## The temperature of fastest crystal growth

A crystal grows into its undercooled melt at the rate by which the attachment of atoms exceeds their detachment. In the model set out below, the two rates cancel at the melting temperature and both tend to zero at absolute zero, so the growth velocity peaks in between. We derive the position, height and width of this peak in closed form.

### Premises and conventions

A planar interface separates a crystal from its undercooled liquid. Its velocity $u$ is counted positive when the crystal grows. Energies, enthalpies and entropies are taken per atom, $k$ is the Boltzmann constant, $T$ is the absolute temperature at the interface, and $T_m$ is the melting temperature. A difference written with $\Delta$ is the value in the liquid minus the value in the crystal. The derivation covers $0<T\le T_m$ and rests on five premises.

1. **Phases.** Crystal and liquid have the same composition and are held at constant pressure. The interface moves by the transfer of single atoms, and no new crystals nucleate ahead of it.
2. **Thermodynamics.** The two phases have equal heat capacities at constant pressure, $\Delta c_p=0$, and the entropy of fusion $\Delta S$ is positive.
3. **Attachment.** At an active site of the interface, atoms pass from the liquid to the crystal at the rate $w_+=\nu\exp(-E/kT)$. The attempt frequency $\nu$ and the mobility barrier $E>0$, measured from the liquid side, are independent of temperature.
4. **Detachment.** The reverse rate $w_-$ obeys local detailed balance, $w_-/w_+=\exp(-\Delta g/kT)$, where $\Delta g$ is the Gibbs energy released when one atom joins the crystal.
5. **Geometry.** A fraction $f$ of the interface sites is active, and one atomic layer of the crystal has the thickness $\lambda$. Both are independent of temperature.

### The growth law

At constant pressure the enthalpy and entropy differences obey $d\Delta H/dT=\Delta c_p$ and $d\Delta S/dT=\Delta c_p/T$. By premise 2 both derivatives vanish, so $\Delta H$ and $\Delta S$ keep the values they have at the melting point. The Gibbs energy difference $\Delta g=\Delta H-T\Delta S$ is then linear in $T$. It is zero at $T_m$, where the phases coexist, and therefore

$$
\Delta H=T_m\Delta S,\qquad \Delta g=\Delta S\,(T_m-T). \tag{1}
$$

The driving force $\Delta g$ is positive below the melting point. Inserting $\Delta g=\Delta H-T\Delta S$ into premise 4 and using premise 3 gives the two rates as

$$
w_+=\nu\,e^{-E/kT},\qquad w_-=\nu\,e^{\Delta S/k}\,e^{-(E+\Delta H)/kT}. \tag{2}
$$

Both have Arrhenius form. Detachment has the higher barrier, $E+\Delta H$, and a prefactor larger by $e^{\Delta S/k}$. At $T_m$ the two differences compensate and the rates are equal.

Let the interface have $n_s$ sites per unit area. The crystal gains $fn_s(w_+-w_-)$ atoms per unit area and time. A layer of thickness $\lambda$ holds $n_s$ atoms per unit area, so each atom adds the volume $\lambda/n_s$. The volume gained per unit area and time is the velocity of the interface, $u=f\lambda(w_+-w_-)$. Factoring out $w_+$ and using Eq. (1), we obtain the growth law

$$
u(T)=u_0\,e^{-E/kT}\left[1-\exp\!\left(-\frac{\Delta S\,(T_m-T)}{kT}\right)\right],\qquad u_0=f\lambda\nu . \tag{3}
$$

The Arrhenius factor rises with temperature. The bracket, which equals $1-w_-/w_+$ and is the fraction of attachments not undone by detachment, falls from 1 at $T\to0$ to 0 at $T_m$.

### Reduction to one variable

Both exponents in Eq. (3) are linear in $1/T$. We therefore measure the undercooling by a variable that is also linear in $1/T$, and introduce three positive constants:

$$
x=\frac{T_m}{T}-1,\qquad \varepsilon=\frac{E}{kT_m},\qquad s=\frac{\Delta S}{k}=\frac{\Delta H}{kT_m},\qquad r=\frac{s}{\varepsilon}=\frac{\Delta H}{E}. \tag{4}
$$

As $T$ falls from $T_m$ towards zero, $x$ rises from zero to infinity. Its derivative $dx/dT=-T_m/T^2$ is nowhere zero, so the mapping is one to one, and a maximum of $u$ with respect to $x$ is a maximum with respect to $T$.

The exponents become $E/kT=\varepsilon(1+x)$ and $\Delta g/kT=sx$. Equation (3) then reads

$$
u=u_0\,e^{-\varepsilon}\,\varphi(x),\qquad \varphi(x)=e^{-\varepsilon x}\left(1-e^{-sx}\right)=e^{-\varepsilon x}-e^{-(\varepsilon+s)x}. \tag{5}
$$

The factor $u_0e^{-\varepsilon}$ is constant, so the whole temperature dependence lies in $\varphi$. This function is zero at $x=0$, positive for $x>0$, and tends to zero as $x\to\infty$.

### Position of the maximum

Differentiating the two exponentials in Eq. (5) gives

$$
\varphi'(x)=-\varepsilon\,e^{-\varepsilon x}+(\varepsilon+s)\,e^{-(\varepsilon+s)x}
=e^{-\varepsilon x}\left[(\varepsilon+s)\,e^{-sx}-\varepsilon\right]. \tag{6}
$$

The factor in front is positive, so the bracket fixes the sign of the slope. The bracket is continuous and strictly decreasing, with the value $s>0$ at $x=0$ and the limit $-\varepsilon<0$ as $x\to\infty$. It therefore has a single zero $x_*$. The function $\varphi$ rises for $x<x_*$ and falls for $x>x_*$, which makes $x_*$ the unique and global maximum.

Setting the bracket to zero gives

$$
e^{-sx_*}=\frac{\varepsilon}{\varepsilon+s}=\frac{1}{1+r},\qquad x_*=\frac{1}{s}\ln(1+r). \tag{7}
$$

By Eq. (4) the corresponding temperature is $T_m/(1+x_*)$. Restoring $s=\Delta S/k$ and $r=\Delta H/E$, we arrive at the temperature of fastest growth:

$$
\boxed{\;T_{\max}=\frac{T_m}{1+\dfrac{k}{\Delta S}\,\ln\!\left(1+\dfrac{\Delta H}{E}\right)}\;},\qquad \Delta H=T_m\Delta S. \tag{8}
$$

The logarithm is positive, so $0<T_{\max}<T_m$ for all positive $E$ and $\Delta S$. The prefactor $u_0$ has dropped out: the attempt frequency, the layer thickness and the fraction of active sites scale the velocity without moving its peak.

Since $e^{-sx}=w_-/w_+$, the first relation in Eq. (7) can be written as

$$
E\,w_+=(E+\Delta H)\,w_-\qquad\text{at } T=T_{\max}. \tag{9}
$$

By Eq. (2), the temperature derivative of each rate is that rate multiplied by its barrier and divided by $kT^2$. Equation (9) thus states that at the peak a small rise in temperature increases attachment and detachment by equal amounts. The fraction of attachments undone there is $E/(E+\Delta H)$.

The result survives a weakening of the premises at low temperature. Suppose that Eq. (3) holds on an interval $T_1\le T\le T_m$ that contains $T_{\max}$, and that below $T_1$ the velocity does not exceed the value given by Eq. (3). On the interval the argument above is unchanged. Below it the velocity is bounded by a function that stays under $u(T_{\max})$. The global maximum is therefore still given by Eq. (8), with $E$ the barrier of the high-temperature interval.

### Height and width of the peak

At $x_*$, Eq. (7) gives $1-e^{-sx_*}=r/(1+r)$. Because $\varepsilon x_*=\ln(1+r)/r$, it also gives $e^{-\varepsilon x_*}=(1+r)^{-1/r}$. Inserting these into Eq. (5) yields the greatest velocity in two equivalent forms:

$$
u_{\max}=u_0\,e^{-E/kT_{\max}}\,\frac{\Delta H}{E+\Delta H}
=u_0\,e^{-E/kT_m}\,\frac{r}{(1+r)^{1+1/r}}. \tag{10}
$$

For the width we need the second derivative. Differentiating Eq. (6) once more and using Eq. (7),

$$
\varphi''(x_*)=e^{-\varepsilon x_*}\left[\varepsilon^2-(\varepsilon+s)^2e^{-sx_*}\right]
=-\varepsilon s\,e^{-\varepsilon x_*}.
$$

Division by $\varphi(x_*)=e^{-\varepsilon x_*}s/(\varepsilon+s)$ gives $\varphi''/\varphi=-\varepsilon(\varepsilon+s)$ at the peak. In the chain rule for the second derivative with respect to $T$, the term containing $\varphi'$ vanishes there, and the remaining term carries the factor $(dx/dT)^2=T_m^2/T^4$. Hence

$$
\left.\frac{1}{u}\frac{d^2u}{dT^2}\right|_{T_{\max}}=-\frac{E\,(E+\Delta H)}{k^2T_{\max}^4}.
$$

Where $du/dT=0$, this quantity is also the second derivative of $\ln u$. Taylor's theorem then gives

$$
\ln\frac{u}{u_{\max}}=-\frac{(T-T_{\max})^2}{2\sigma^2}+O\!\left((T-T_{\max})^3\right),\qquad
\sigma=\frac{kT_{\max}^2}{\sqrt{E\,(E+\Delta H)}}. \tag{11}
$$

The width $\sigma$ is that of the Gaussian which has the same height and curvature as the peak. The two temperatures at which the velocity is half its maximum follow from $\varphi(x)=\varphi(x_*)/2$. This equation has one root on each side of $x_*$, because $\varphi$ is monotonic on each side and tends to zero at both ends.

Equation (10) also limits the speed of crystallisation. Let a single front cross a disordered layer of thickness $L$ in a time $t_c$, under any temperature history $T(t)$ within the range of the premises, with Eq. (3) holding at each instant. Then $L=\int_0^{t_c}u\,dt\le u_{\max}t_c$, so that

$$
t_c\ge\frac{L}{u_{\max}}. \tag{12}
$$

Equality is reached by holding the interface at $T_{\max}$ throughout.

### Dependence on the barrier and on the entropy of fusion

The logarithm in Eq. (7) can be written as an integral:

$$
x_*=\frac{1}{s}\ln\frac{\varepsilon+s}{\varepsilon}=\int_0^1\frac{dy}{\varepsilon+sy}. \tag{13}
$$

For $0<y<1$ the integrand decreases when either $\varepsilon$ or $s$ increases. At fixed $T_m$, a higher barrier or a larger entropy of fusion therefore lowers $x_*$ and moves the peak towards the melting point. The two changes act oppositely on the height. By Eq. (3), raising $E$ lowers $u$ at every temperature below $T_m$, while raising $\Delta S$ increases it, and the maximum follows in each case.

The integrand of Eq. (13) lies between $1/(\varepsilon+s)$ and $1/\varepsilon$, and so does $x_*$. In terms of temperature,

$$
\frac{T_m}{1+kT_m/E}<T_{\max}<\frac{T_m}{1+kT_m/(E+\Delta H)}. \tag{14}
$$

The lower bound is the peak of the linearised growth law, in which $1-e^{-sx}$ is replaced by $sx$. That replacement turns $\varphi$ into $sx\,e^{-\varepsilon x}$, whose derivative $s(1-\varepsilon x)e^{-\varepsilon x}$ vanishes at $x=1/\varepsilon$. The peak velocity of the linearised law is then $u_0e^{-\varepsilon}r/e$. Since $sx>1-e^{-sx}$ for $x>0$, linearisation gives too high a peak, and by Eq. (14) it places the peak at too low a temperature. For $r<1$ the series of the logarithm shows how the two positions are related:

$$
x_*=\frac{1}{\varepsilon}\,\frac{\ln(1+r)}{r}=\frac{1}{\varepsilon}\left(1-\frac{r}{2}+\frac{r^2}{3}-\cdots\right).
$$

They merge as $\Delta H/E\to0$.

To find the sensitivity to the barrier, we write Eq. (8) as

$$
\frac{1}{T_{\max}}=\frac{1}{T_m}+\frac{k}{\Delta H}\left[\ln(E+\Delta H)-\ln E\right].
$$

At fixed $T_m$ and $\Delta S$, the derivative of the right side with respect to $E$ is $-k/[E(E+\Delta H)]$, and that of the left side is $-T_{\max}^{-2}\,\partial T_{\max}/\partial E$. Thus

$$
\frac{\partial T_{\max}}{\partial E}=\frac{kT_{\max}^2}{E\,(E+\Delta H)}>0. \tag{15}
$$

By Eq. (8), $T_{\max}$ tends to zero as $E\to0$ and to $T_m$ as $E\to\infty$. Each peak temperature between these limits therefore belongs to one barrier, which is found by solving Eq. (7) for $E$:

$$
E=\frac{\Delta H}{\exp\!\left[\dfrac{\Delta S}{k}\left(\dfrac{T_m}{T_{\max}}-1\right)\right]-1}. \tag{16}
$$

### The apparent activation energy

We define the apparent activation energy of growth as $E_{\mathrm{app}}=-d\ln u/d\beta$, with $\beta=1/kT$. Equation (3) gives $\ln u=\ln u_0-E\beta+\ln\left(1-e^{s-\beta\Delta H}\right)$. Differentiating, and noting that $\beta\Delta H-s=\Delta g/kT$, we find

$$
E_{\mathrm{app}}=E-\frac{\Delta H}{e^{\Delta g/kT}-1}. \tag{17}
$$

The subtracted term is positive, so $E_{\mathrm{app}}$ is smaller than the mobility barrier throughout $0<T<T_m$. It approaches $E$ as $T\to0$, decreases steadily on heating, and diverges to $-\infty$ as $T\to T_m$. Its zero is the condition (16) and so lies at $T_{\max}$. Above that temperature, heating slows the growth.

### Numerical illustration

We take a model phase-change material to stand for a GeTe memory layer, with an assumed high-temperature mobility barrier $E$ = 0.4 eV. We also assume a melting temperature $T_m$ = 1000 K, an entropy of fusion of 2 $k$ per atom, a layer thickness $\lambda$ = 0.3 nm, an attempt frequency $\nu$ = 10¹³ s⁻¹ and an active fraction $f$ = 0.1. All results below belong to this model and are not measured properties of GeTe.

The assumed values give $u_0$ = 300 m/s and $\Delta H$ = 0.172 eV per atom. The constants of Eq. (4) are $\varepsilon$ = 4.64 and $r$ = 0.431, so that $\ln(1+r)$ = 0.358 and $x_*$ = 0.179. Equation (8) places the fastest growth at

$T_{\max}$ = **848 K**,

which is 0.848 of the melting temperature, or an undercooling of 152 K. By Eq. (9), detachment there undoes a fraction 0.699 of the attachments, and Eq. (10) gives $u_{\max}$ = 0.379 m/s. The table follows the ratio of the rates, the velocity of Eq. (3) and the apparent activation energy of Eq. (17) through the peak.

| $T$ (K) | $w_-/w_+$ | $u$ (m/s) | $E_{\mathrm{app}}$ (eV) |
|---|---|---|---|
| 600 | 0.264 | 0.0965 | 0.338 |
| 700 | 0.424 | 0.228 | 0.273 |
| 800 | 0.607 | 0.357 | 0.134 |
| 848 (peak) | 0.699 | 0.379 | 0 |
| 900 | 0.801 | 0.344 | −0.293 |
| 950 | 0.900 | 0.226 | −1.15 |

The bounds (14) are 823 K and 869 K. The linearised law thus puts the peak 25 K too low, and it overestimates the peak velocity by a factor of 1.21. By Eq. (15), the peak temperature shifts with the barrier at a rate of 271 K/eV.

The width from Eq. (11) is $\sigma$ = 130 K. Solving $\varphi(x)=\varphi(x_*)/2$ numerically shows that the velocity exceeds half its maximum between 674 K and 960 K. This window extends 174 K below the peak and 112 K above it, so it is narrower on the side of the melting point.

Compared with the full growth law of Eq. (3), the linearised law peaks too high and at too low a temperature, while the Gaussian of Eq. (11) matches the top of the peak but misses its asymmetry. The figure shows the three velocities against temperature for $E$ = 0.4 eV, $T_m$ = 1000 K, $\Delta S$ = 2 $k$ and $u_0$ = 300 m/s. The full law has a long tail on the cold side of $T_{\max}$ = 848 K and drops steeply on the hot side, reaching zero at the melting point.

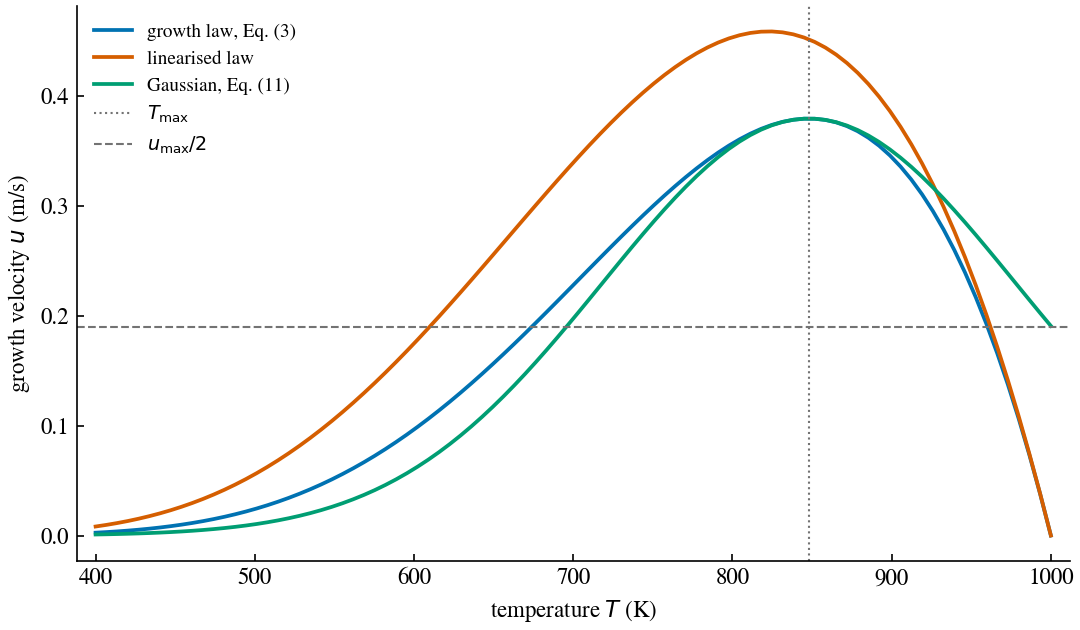

Finally, let a single front cross a disordered layer of thickness $L$ = 20 nm. With the interface held at 600 K the crossing takes 207 ns, and at 950 K it takes 88.4 ns. By Eq. (12), the shortest crossing time of the model is 52.7 ns, reached with the interface held at 848 K.